Andersen's linearisation error and the variational relation E(D)

1. Definitions and result

In the linearised augmented plane wave (LAPW) method, the radial function of angular momentum l inside an atomic sphere is a combination of two fixed functions: the radial solution at a chosen energy E_l and its energy derivative.

We use Rydberg units (ħ²/2m = 1, lengths in bohr, energies in Ry). The sphere has radius S. The potential V(r) is real, spherical, independent of energy, and continuous apart from at most a Coulomb singularity at r = 0. The non-relativistic radial Hamiltonian is

H = −(1/r²)(d/dr) r² (d/dr) + l(l+1)/r² + V(r).

All functions are real and regular at the origin. A prime on a function means d/dr. The scalar product is ⟨f|h⟩ = ∫ f h r² dr over 0 ≤ r ≤ S, the norm is ‖f‖ = √⟨f|f⟩, and the logarithmic derivative at the surface is D[f] = S f′(S)/f(S).

Let ψ(E,r) be the regular solution of Hψ = Eψ with ‖ψ‖ = 1 and a sign that varies continuously with E. No boundary condition is imposed at S, so ψ exists at every real E, and it is analytic in E. Write u, u̇ and ü for ψ and its first two energy derivatives at E_l, and define

ε = E − E_l,   D_u = D[u],   D_u̇ = D[u̇],   N = ⟨u̇|u̇⟩,   M = ⟨u̇|ü⟩.

We take u(S), u̇(S) and ψ(E,S) to be nonzero, and consider values D ≠ D_u̇.

The result has four parts. The function φ = u + ωu̇ has the logarithmic derivative D when

ω(D) = −[u(S)/u̇(S)] (D − D_u)/(D − D_u̇).   (1)

Its Rayleigh quotient ⟨φ|H|φ⟩/⟨φ|φ⟩ is

E(D) = E_l + ω/(1 + ω²N).   (2)

If D is the logarithmic derivative of ψ at the energy E, then

φ − ψ = −½ε²ü + O(ε³),   (3)

E(D) − E = ½Mε⁴ + O(ε⁵).   (4)

2. Route A: energy derivatives and Green's identity

Step A1. Differentiate (H − E)ψ = 0 twice with respect to E and set E = E_l:

(H − E_l)u = 0,   (H − E_l)u̇ = u,   (H − E_l)ü = 2u̇.   (5)

Differentiating ⟨ψ|ψ⟩ = 1 in the same way gives

⟨u|u̇⟩ = 0,   ⟨u|ü⟩ = −N.   (6)

Step A2. The condition Sφ′(S) = Dφ(S) reads

u(S)(D_u − D) + ω u̇(S)(D_u̇ − D) = 0.

Solving for ω gives (1).

Step A3. By (5), (H − E_l)φ = ωu. With (6) this gives ⟨φ|H − E_l|φ⟩ = ω and ⟨φ|φ⟩ = 1 + ω²N. Their ratio is E(D) − E_l, which proves (2).

Step A4. Two integrations by parts give Green's identity,

⟨f|Hh⟩ − ⟨Hf|h⟩ = S f(S) h(S) (D[f] − D[h]).   (7)

For f = u and h = u̇ it becomes S u(S) u̇(S)(D_u − D_u̇) = 1. Hence D_u ≠ D_u̇, and (1) is an invertible relation between D and ω.

Now take f = ψ and h = φ with the same logarithmic derivative. The right side of (7) vanishes, so ⟨ψ|(H − E_l)φ⟩ = ε⟨ψ|φ⟩. With the overlaps a = ⟨ψ|u⟩ and b = ⟨ψ|u̇⟩ this is ωa = ε(a + ωb), or

ω = ε/(1 − εb/a).   (8)

Step A5. Insert the Taylor series ψ = u + εu̇ + ½ε²ü + O(ε³) into the overlaps and use (6):

a = 1 − ½Nε² + O(ε³),   b = Nε + ½Mε² + O(ε³).

Then b/a = Nε + ½Mε² + O(ε³), and (8) gives

ω = ε + Nε³ + ½Mε⁴ + O(ε⁵).   (9)

There is no term in ε². Subtracting the Taylor series of ψ from φ = u + ωu̇ therefore leaves −½ε²ü as the leading term, which is (3).

Step A6. Expand (2) as E(D) − E_l = ω − Nω³ + O(ω⁵). By (9), Nω³ = Nε³ + O(ε⁵). The cubic terms cancel and ε + ½Mε⁴ + O(ε⁵) remains, which is (4). The simpler estimate E_l + ω errs by Nε³ in leading order, so the denominator in (2) gains one power of ε.

3. Route B: eigenfunction expansion and a rank-one perturbation

Step B1. Impose the boundary condition D[f] = D_u. This makes H a self-adjoint Sturm–Liouville operator with simple eigenvalues E_n and a complete orthonormal set χ_n. The function u is one of these, and we give it the label n = 0. The other levels may lie above or below E_l. Define

Δ_n = E_n − E_l,   t_n = χ_n(S)/u(S),   m_k = Σ′ t_n²/Δ_n^k,

where Σ′ omits n = 0. For high levels Δ_n grows as n² and t_n stays bounded, so the moments m_k converge for k ≥ 1.

Step B2. For any D define the quadratic form

Q_D[f] = ∫ [f′² + (l(l+1)/r² + V − E_l) f²] r² dr − S D f(S)².

One integration by parts shows that Q_D[f] = ⟨f|H − E_l|f⟩ when D[f] = D. It also shows that the stationary points of Q_D[f] − ε⟨f|f⟩ solve Hf = Ef with D[f] = D.

At D = D_u the form is diagonal in the χ_n. Changing D alters the surface term alone. For f = Σ c_n χ_n we thus have

Q_D[f] = Σ Δ_n c_n² − gσ²,   (10)

g = S u(S)² (D − D_u),   σ = f(S)/u(S) = Σ t_n c_n.

A change of boundary condition is a perturbation of rank one with strength g.

Step B3. Stationarity with respect to c_n requires (Δ_n − ε)c_n = g t_n σ. Let E differ from all E_n and choose c₀ = 1. Since Δ₀ = 0 and t₀ = 1, the equation for n = 0 gives gσ = −ε. The remaining equations give the solution, which we call Ψ:

Ψ = u − ε Σ′ t_n χ_n/(Δ_n − ε).   (11)

Evaluating σ from (11) and using gσ = −ε relates D to the energy:

1/g = −1/ε + Σ′ t_n²/(Δ_n − ε).   (12)

Step B4. From (11), ‖Ψ‖² = 1 + m₂ε² + O(ε³). Expanding ψ = Ψ/‖Ψ‖ in powers of ε identifies

u̇ = −Σ′ t_n χ_n/Δ_n,   ü = −m₂u − 2 Σ′ t_n χ_n/Δ_n².   (13)

Orthonormality and the value at r = S then give

N = m₂,   M = 2m₃,   u̇(S)/u(S) = −m₁.   (14)

Step B5. To handle surface slopes, introduce the linear functional

B[f] = S u(S) [S f′(S) − D_u f(S)].

The condition D[f] = D is equivalent to B[f] = gσ. Thus B[Ψ] = −ε, and the terms of order zero and one in ε give B[u] = 0 and B[u̇] = −1.

For φ = u + ωu̇ we have B = −ω and σ = 1 − ωm₁. The matching condition is therefore

−ω = g(1 − ωm₁),   or   1/ω = m₁ − 1/g.   (15)

For u̇ itself, B = −1 and σ = −m₁, so D = D_u̇ corresponds to g = 1/m₁. Write (15) as ω = (1/m₁) g/(g − 1/m₁). The ratio g/(g − 1/m₁) equals (D − D_u)/(D − D_u̇), and 1/m₁ = −u(S)/u̇(S). This is (1).

Step B6. The coefficients of φ are c₀ = 1 and c_n = −ωt_n/Δ_n. Equations (10) and (15) give

Q_D[φ] = ω²m₁ − g(1 − ωm₁)² = ω²m₁ + ω(1 − ωm₁) = ω.

The squared norm is Σ c_n² = 1 + ω²N, and (2) follows.

Step B7. Define

F = Σ′ t_n²/[Δ_n(Δ_n − ε)],   G = Σ′ t_n²/[Δ_n²(Δ_n − ε)],   q = 1 − ε²F.

Term by term, F = N + εG. Inserting (12) into (15) gives 1/ω = 1/ε − εF, that is, ω = ε/q. Hence ω = ε + O(ε³), and (11) and (13) yield

φ − ψ = ε² (½Nu + Σ′ t_n χ_n/Δ_n²) + O(ε³).

This is (3), and the norm of its leading term is ε² √(N²/4 + m₄).

With ω = ε/q, equation (2) becomes E(D) − E_l = εq/(q² + ε²N). Subtracting ε leaves the numerator

ε(q − q² − ε²N) = ε³(qF − N) = ε⁴(G − εF²).

The error at finite ε is therefore

E(D) − E = ε⁴ (G − εF²)/(q² + ε²N).   (16)

As ε → 0, G → m₃ = ½M and q → 1, which proves (4).

4. What each route assumes

Both routes use the premises of section 1: one l channel, a spherical and energy-independent potential, the non-relativistic H, and normalisation within the sphere. Both compare φ and ψ at the same logarithmic derivative. Equations (4) and (16) therefore give the energy error of one channel with D prescribed at the surface.

Route A uses the Taylor expansion of ψ about E_l and Green's identity. The normalisation enters through (6), and the energy independence of V through (5). The route needs neither completeness nor any knowledge of other levels. It gives the error coefficients as integrals over u̇ and ü, and its error statements hold in the limit ε → 0.

Route B uses the discrete spectrum and the completeness of the χ_n. It also uses the fact that the expansion of a function with finite kinetic energy converges in the energy norm, which justifies (10) and the termwise evaluation at r = S. Surface slopes cannot be taken term by term, because each χ_n has the logarithmic derivative D_u while u̇ does not; step B5 obtains them from B instead.

In return, route B gives (16) at any E that differs from the E_n and has finite D and ω. It also explains the sign of the leading error: levels above E_l add positive terms to m₃ and levels below add negative ones. By (4), for sufficiently small ε ≠ 0 the Rayleigh quotient E(D) lies above E if m₃ > 0 and below E if m₃ < 0.

5. The energy window

Since 1 + ω²N ≥ 2|ω|√N, equation (2) implies

|E(D) − E_l| ≤ W,   W = 1/(2√N),   (17)

with equality at ω = ±N^(−1/2). No choice of D produces an energy outside this window. For |ε| > W the error is at least |ε| − W.

Inside the window, put x = ε√N and κ = m₃/N^(3/2), both dimensionless. Equation (4) becomes

[E(D) − E]/ε = κx³ + O(x⁴).

For κ ≠ 0, the leading term reaches a relative tolerance η in magnitude at

|ε| = (η/|κ|)^(1/3) N^(−1/2).   (18)

The scaling extends beyond the leading term. Stretch all lengths by λ, replace V(r) by V(r/λ)/λ², and divide E_l and ε by λ². The t_n are unchanged and the Δ_n are divided by λ², so N is multiplied by λ⁴. The error (16) is divided by λ², and the relative error is unchanged. Within such a family of spheres, the window at any fixed relative tolerance is proportional to N^(−1/2), and so to 1/S².

6. Model of Al conduction states above E_l

We model the conduction states of an Al line by a sphere with an assumed flat potential V = 0 and an assumed radius S = 2.5 bohr. The linearisation energy is assumed to be E_l = (π/2S)² = 0.395 Ry for l = 0, 1 and 2. The state of interest lies ε = 1 Ry above it. All numbers below belong to this model.

With k = √E and the spherical Bessel functions j_l,

ψ = j_l(kr)/√C,   C = ½S³ [j_l(kS)² − j_(l−1)(kS) j_(l+1)(kS)],

where j_(−1)(z) = cos z/z. Following route A, we obtain N and M by integration, ω from (1) and E(D) from (2):

l | N (Ry⁻²) | W (Ry) | ω (Ry) | ‖φ − ψ‖ | ½Mε⁴ (meV) | E(D) − E (meV)
0 | 0.116 | 1.47 | 1.196 | 0.110 | 451 | 351
1 | 0.0230 | 3.29 | 1.029 | 0.0315 | 53.6 | 57.3
2 | 0.00744 | 5.80 | 1.008 | 0.0116 | 11.3 | 12.1

The state lies inside the window (17) in all three channels. The s channel has the narrowest window and the largest error.

For that channel route B can be carried out in closed form. Here u ∝ sin(πr/2S)/r, so D_u = −1. The eigenfunctions are χ_n ∝ sin[(n + ½)πr/S]/r with n = 0, 1, 2, …, which gives t_n² = 1 and Δ_n = (π/S)² n(n+1). Partial fractions and Σ 1/n² = π²/6 give

m₁ = (S/π)²,   N = (π²/3 − 3)(S/π)⁴,   m₃ = (10 − π²)(S/π)⁶.

The values N = 0.116 Ry⁻² and m₃ε⁴ = 451 meV agree with the first row of the table. Summing F and G in (16) gives an error of 351 meV, again as in the table. The estimate E_l + ω errs by 2.67 eV at the same energy.

Halving ε lowers the s-channel error to 26.4 meV. This is a reduction by a factor of 13.3, where the leading term alone gives 16. With κ = 0.836 and N^(−1/2) = 2.93 Ry, equation (18) places a relative tolerance of η = 0.01 at |ε| = 0.671 Ry, so the state at ε = 1 Ry lies outside this tolerance window although it lies inside W.

Step A6 showed that the denominator in (2) gains one power of ε, and the plot displays this gain for the s channel with S = 2.5 bohr and E_l = 0.395 Ry. On logarithmic axes the error of E_l + ω starts with slope 3, while the much smaller error of E(D) starts with slope 4 and falls below its leading term ½Mε⁴ as ε grows. That leading term crosses the tolerance line ηε, drawn for η = 0.01, at the limit ε = 0.671 Ry given by (18).

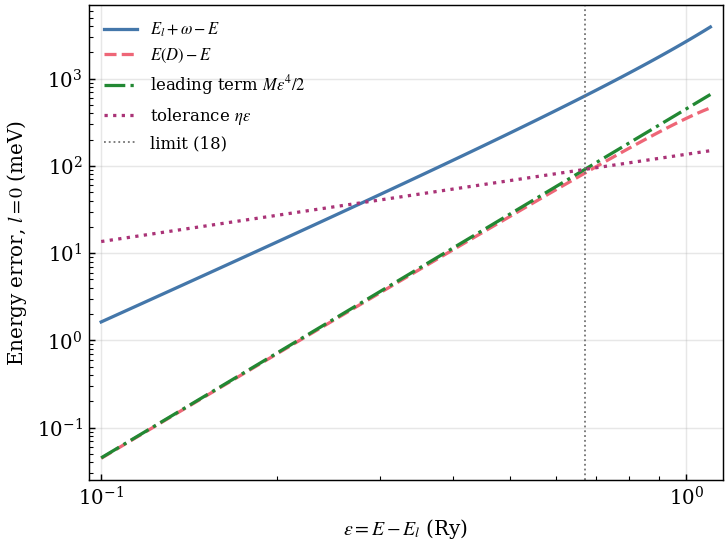

